## Volume-conserving distortions and the elastic constants of a cubic crystal

### Premises and conventions

A crystal with a cubic reference cell of volume $V_0$ is deformed homogeneously. A material vector $\mathbf X$ becomes $F\mathbf X$, and all deformations below are pure stretches and shears without rotation, $F=1+\varepsilon$ with $\varepsilon$ symmetric. In Voigt notation

$$e_1=\varepsilon_{11},\quad e_2=\varepsilon_{22},\quad e_3=\varepsilon_{33},\quad e_4=2\varepsilon_{23},\quad e_5=2\varepsilon_{13},\quad e_6=2\varepsilon_{12}.$$

The premises are these.

1. The energy $E$ of the cell, with internal atomic positions relaxed at fixed $F$, is invariant under rigid rotation. It therefore depends on $F$ through the Lagrangian strain $\eta=\tfrac12(F^{T}F-1)$. For symmetric $F$ this is $\eta=\varepsilon+\tfrac12\varepsilon^2$.
2. $E$ is four times continuously differentiable in $\eta$ near the reference state.
3. The point group is $432$, $\bar43m$ or $m\bar3m$. Each of these contains twofold rotations about the cube axes, threefold rotations about the body diagonals, and a fourfold rotation or rotoinversion about each cube axis.
4. The reference state may be under a hydrostatic pressure $P$, positive in compression. Stress is positive in tension.

The aim is to find the elastic constants from energy differences along paths with $\det F=1$.

### Energy to second order

The twofold rotation about $x$ reverses $\eta_{12}$ and $\eta_{13}$ and leaves the other components unchanged; the rotations about $y$ and $z$ act correspondingly. A term linear in a shear component, a product of a normal and a shear component, and a product of two different shear components each change sign under one of these rotations, so their coefficients vanish. The threefold rotations permute the axes cyclically and make the remaining coefficients equal within each type. With $\eta_4=2\eta_{23}$ and so on,

$$\frac{E-E_0}{V_0}=-P\,\mathrm{tr}\,\eta+\frac{K_{11}}2\sum_{i=1}^{3}\eta_i^2+K_{12}\sum_{i<j\le3}\eta_i\eta_j+\frac{K_{44}}2\sum_{i=4}^{6}\eta_i^2+O(\eta^3).\qquad(1)$$

The linear coefficient is $-P$ because $dE=-P\,dV$ and $dV=V_0\,\mathrm{tr}\,\eta$ to first order.

The coefficients $K_{ij}$ are second derivatives of the energy with respect to $\eta$. The elastic constants $C_{ij}$ are defined here by the response of the Cauchy stress to a small strain. That stress is

$$\sigma=\frac{1}{\det F}\,F\,S\,F^{T},\qquad S=\frac{1}{V_0}\frac{\partial E}{\partial\eta}.$$

To first order, $S=-P\,1+K{:}\varepsilon$ and $1/\det F=1-\mathrm{tr}\,\varepsilon$, where $K{:}\varepsilon$ denotes the linear stress generated by the quadratic part of (1). Multiplying out gives

$$\sigma=-P\,1+P(\mathrm{tr}\,\varepsilon)\,1-2P\varepsilon+K{:}\varepsilon+O(\varepsilon^2).$$

Reading off the coefficients of $e_1$ and $e_2$ in $\sigma_{11}$, and of $e_6$ in $\sigma_{12}$, gives

$$C_{11}=K_{11}-P,\qquad C_{12}=K_{12}+P,\qquad C_{44}=K_{44}-P.\qquad(2)$$

At $P=0$ the two sets coincide.

### What constant volume does to the energy

Since $\det(1+2\eta)=(\det F)^2=1$, the logarithm of this determinant vanishes:

$$0=\mathrm{tr}\ln(1+2\eta)=2\,\mathrm{tr}\,\eta-2\,\mathrm{tr}\,\eta^2+O(\eta^3).$$

Hence

$$\mathrm{tr}\,\eta=\mathrm{tr}\,\eta^2+O(\eta^3)=\sum_{i=1}^3\eta_i^2+\frac12\sum_{i=4}^6\eta_i^2+O(\eta^3).\qquad(3)$$

The trace is of second order, so its square is of fourth order. From $(\mathrm{tr}\,\eta)^2=\sum\eta_i^2+2\sum_{i<j}\eta_i\eta_j$ it follows that

$$\sum_{i<j\le3}\eta_i\eta_j=-\frac12\sum_{i=1}^3\eta_i^2+O(\eta^4).\qquad(4)$$

Inserting (3) and (4) into (1) gives

$$\frac{E-E_0}{V_0}=\frac{K_{11}-K_{12}-2P}{2}\sum_{i=1}^3\eta_i^2+\frac{K_{44}-P}{2}\sum_{i=4}^6\eta_i^2+O(\eta^3).$$

By (2), the combinations in the numerators are $C_{11}-C_{12}$ and $C_{44}$. Because $\eta=\varepsilon+O(\varepsilon^2)$, replacing $\eta_i$ by $e_i$ changes the right-hand side at third order. With $\Delta E=E-E_0$,

$$\boxed{\frac{\Delta E}{V_0}=\frac{C_{11}-C_{12}}2\,(e_1^2+e_2^2+e_3^2)+\frac{C_{44}}2\,(e_4^2+e_5^2+e_6^2)+O(\varepsilon^3)}\qquad(5)$$

for every volume-conserving strain. The pressure has been absorbed into the $C_{ij}$. Two combinations of the three constants appear, so a third relation must come from a change of volume.

### Three distortions

**Orthorhombic path.** For $|d|<1$ take

$$e_1=d,\qquad e_2=-d,\qquad e_3=\frac{d^2}{1-d^2}.$$

The volume is unchanged because $1+e_3=1/(1-d^2)$ and therefore

$$\det F=(1+d)(1-d)\,\frac1{1-d^2}=1.$$

The sum of squares is $2d^2+O(d^4)$, so (5) gives the quadratic term $V_0(C_{11}-C_{12})d^2$. Reversing $d$ exchanges $e_1$ and $e_2$ and leaves $e_3$ unchanged. The fourfold operation about $z$ produces the same exchange, so $E(-d)=E(d)$ and the cubic term vanishes:

$$\Delta E_{\rm o}=V_0(C_{11}-C_{12})\,d^2+O(d^4).\qquad(6)$$

**Monoclinic path.** For $|d|<2$ take

$$e_6=d,\qquad e_3=\frac{d^2}{4-d^2},$$

with the other components zero. Since $\varepsilon_{12}=d/2$,

$$\det F=\left(1-\frac{d^2}{4}\right)\frac{4}{4-d^2}=1.$$

Here $e_3^2$ is of fourth order, and (5) gives $V_0C_{44}d^2/2$. The twofold rotation about $x$ reverses $e_6$ and preserves $e_3$. The energy is therefore even in $d$, and

$$\Delta E_{\rm m}=\frac{V_0}{2}\,C_{44}\,d^2+O(d^4).\qquad(7)$$

**Tetragonal path.** For $d>-1$ take

$$e_1=e_2=d,\qquad e_3=(1+d)^{-2}-1.$$

Then $\det F=(1+d)^2(1+d)^{-2}=1$. Since $e_3=-2d+O(d^2)$, the sum of squares is $6d^2+O(d^3)$, and

$$\Delta E_{\rm t}=3V_0(C_{11}-C_{12})\,d^2+O(d^3).\qquad(8)$$

Reversing $d$ turns a compression along $z$ into an extension along $z$. The symmetry argument used for the other two paths does not apply, and the cubic term has to be calculated.

### The cubic term of the tetragonal path

For diagonal strain, the cyclic permutations and the exchange of two axes restrict the third-order energy density to

$$\frac{K_{111}}6\sum_i\eta_i^3+\frac{K_{112}}2\sum_{i\ne j}\eta_i^2\eta_j+K_{123}\,\eta_1\eta_2\eta_3.\qquad(9)$$

On the tetragonal path,

$$\eta_1=\eta_2=d+\frac{d^2}{2},\qquad \eta_3=\frac{(1+d)^{-4}-1}{2}=-2d+5d^2-10d^3+O(d^4).$$

The sums needed in (1) are, up to $O(d^4)$,

$$\mathrm{tr}\,\eta=6d^2-10d^3,\qquad \sum_i\eta_i^2=6d^2-18d^3,\qquad \sum_{i<j}\eta_i\eta_j=-3d^2+9d^3.$$

Those in (9) are

$$\sum_i\eta_i^3=-6d^3,\qquad \sum_{i\ne j}\eta_i^2\eta_j=6d^3,\qquad \eta_1\eta_2\eta_3=-2d^3.$$

Collecting the cubic terms gives $10P-9(K_{11}-K_{12})-K_{111}+3K_{112}-2K_{123}$. With $D=C_{11}-C_{12}$ and $K_{11}-K_{12}=D+2P$,

$$\frac{\Delta E_{\rm t}}{V_0}=3D\,d^2+A_3d^3+O(d^4),$$

$$A_3=-9D-8P-K_{111}+3K_{112}-2K_{123}.\qquad(10)$$

An estimate of $D$ from one tetragonal energy difference thus has a relative error $A_3d/(3D)$ to leading order. At fixed $d$ and fixed nonzero $A_3$, this error grows as $1/D$. Averaging the energies at $d$ and $-d$ removes the cubic term:

$$\frac{\Delta E_{\rm t}(d)+\Delta E_{\rm t}(-d)}{2}=3V_0D\,d^2+O(d^4).\qquad(11)$$

### Closing the set

Let the crystal undergo a uniform dilation $e_1=e_2=e_3=e$. The stress response defined above gives

$$dP=-(C_{11}+2C_{12})\,e,\qquad \frac{dV}{V}=3e$$

to first order. With $P=-dE/dV$, the bulk modulus is therefore

$$B=-V\frac{dP}{dV}=V\frac{d^2E}{dV^2}=\frac{C_{11}+2C_{12}}3.\qquad(12)$$

The energy as a function of volume supplies $B$, and the orthorhombic path supplies $D$. Solving the two linear relations gives

$$C_{11}=B+\frac23D,\qquad C_{12}=B-\frac13D.\qquad(13)$$

The monoclinic path supplies $C_{44}$, which completes the set.

The first relation in (13) can also be written $D=\tfrac32(C_{11}-B)$. If $D$ is obtained in this way from a separately determined $C_{11}$ with relative error $r$, and $B$ has no error, then

$$\frac{\delta D}{D}=\frac{3C_{11}}{2D}\,r.\qquad(14)$$

The error is amplified when $D$ is small compared with $C_{11}$. The orthorhombic path avoids this subtraction because its energy is proportional to $D$ at leading order.

### Illustration: a body-centred cubic wiring metal with small $C_{11}-C_{12}$

Consider a model metal line whose crystal is body-centred cubic, at $P=0$. Its assumed lattice parameter is 0.33 nm. The assumed elastic constants are $C_{11}=$ 160 GPa, $C_{12}=$ 150 GPa and $C_{44}=$ 60 GPa, and the assumed third-order constants are $K_{111}=$ −1500 GPa, $K_{112}=$ −600 GPa and $K_{123}=$ −300 GPa. For diagonal strains the model energy density is the sum of the quadratic terms in (1) and the cubic terms in (9), with all higher terms set to zero.

The conventional cube contains two atoms, so the volume per atom is $V_0=a^3/2=$ 0.0180 nm³. The constants give $D=$ 10.0 GPa and $B=$ 153 GPa.

At a strain amplitude $d=$ 0.01, the finite strains of the orthorhombic path are inserted into the model energy without expansion in $d$. The result is $\Delta E_{\rm o}=$ 0.112 meV per atom. The leading term of (7) gives 0.336 meV per atom for the monoclinic path at the same amplitude, a larger energy.

The model energies are now treated as computed data, and $D$ is recovered from the leading terms of (6), (8) and (11):

| Energy data | Estimate of $D$ (GPa) | Deviation from $D$ (%) |
|---|---:|---:|
| Orthorhombic, $d$ | 9.96 | −0.443 |
| Tetragonal, $+d$ | 10.5 | 5.25 |
| Tetragonal, $-d$ | 9.11 | −8.94 |
| Tetragonal, mean of $\pm d$ | 9.82 | −1.85 |

Equation (10) gives $A_3=$ 210 GPa and a leading relative error of 7.00 % for $+d$, with the opposite sign for $-d$. Half the difference between the two one-sided deviations is 7.10 %, which differs from this prediction by 1.4 % of its value. The mean removes the odd part, and the orthorhombic estimate has the smallest deviation of the four.

The two one-sided tetragonal estimates leave the model value of $D$ in opposite directions and almost linearly at small amplitude, whereas the tetragonal mean and the orthorhombic estimate start out flat, and the orthorhombic one stays closest to $D$ throughout. Plotted are the four estimates of $D$ against the strain amplitude $d$, at $P=0$ and with the constants held at $C_{11}=$ 160 GPa, $C_{12}=$ 150 GPa, $K_{111}=$ −1500 GPa, $K_{112}=$ −600 GPa and $K_{123}=$ −300 GPa.

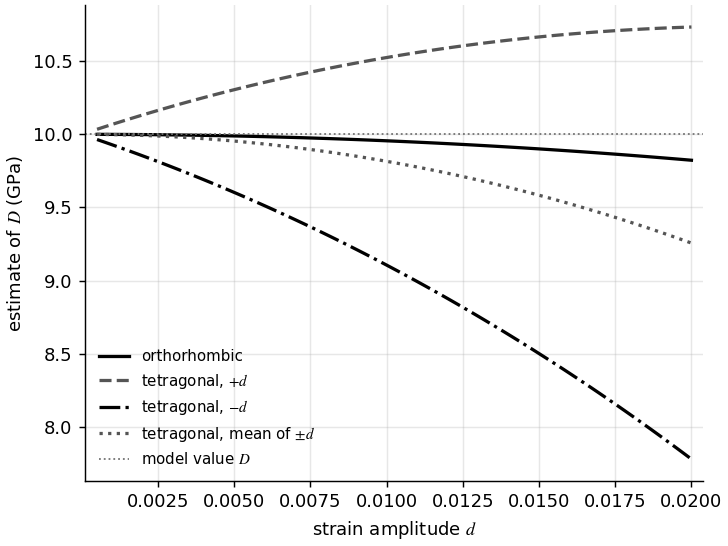

Combining the orthorhombic estimate with $B$ in (13) returns $C_{11}=$ 159.97 GPa and $C_{12}=$ 150.01 GPa. By contrast, an assumed error of 1 % in a separately determined $C_{11}$ would, by (14), produce an error of 24.0 % in $D$. In this model, the small shear constant is therefore obtained more accurately from the volume-conserving orthorhombic energy than from that subtraction.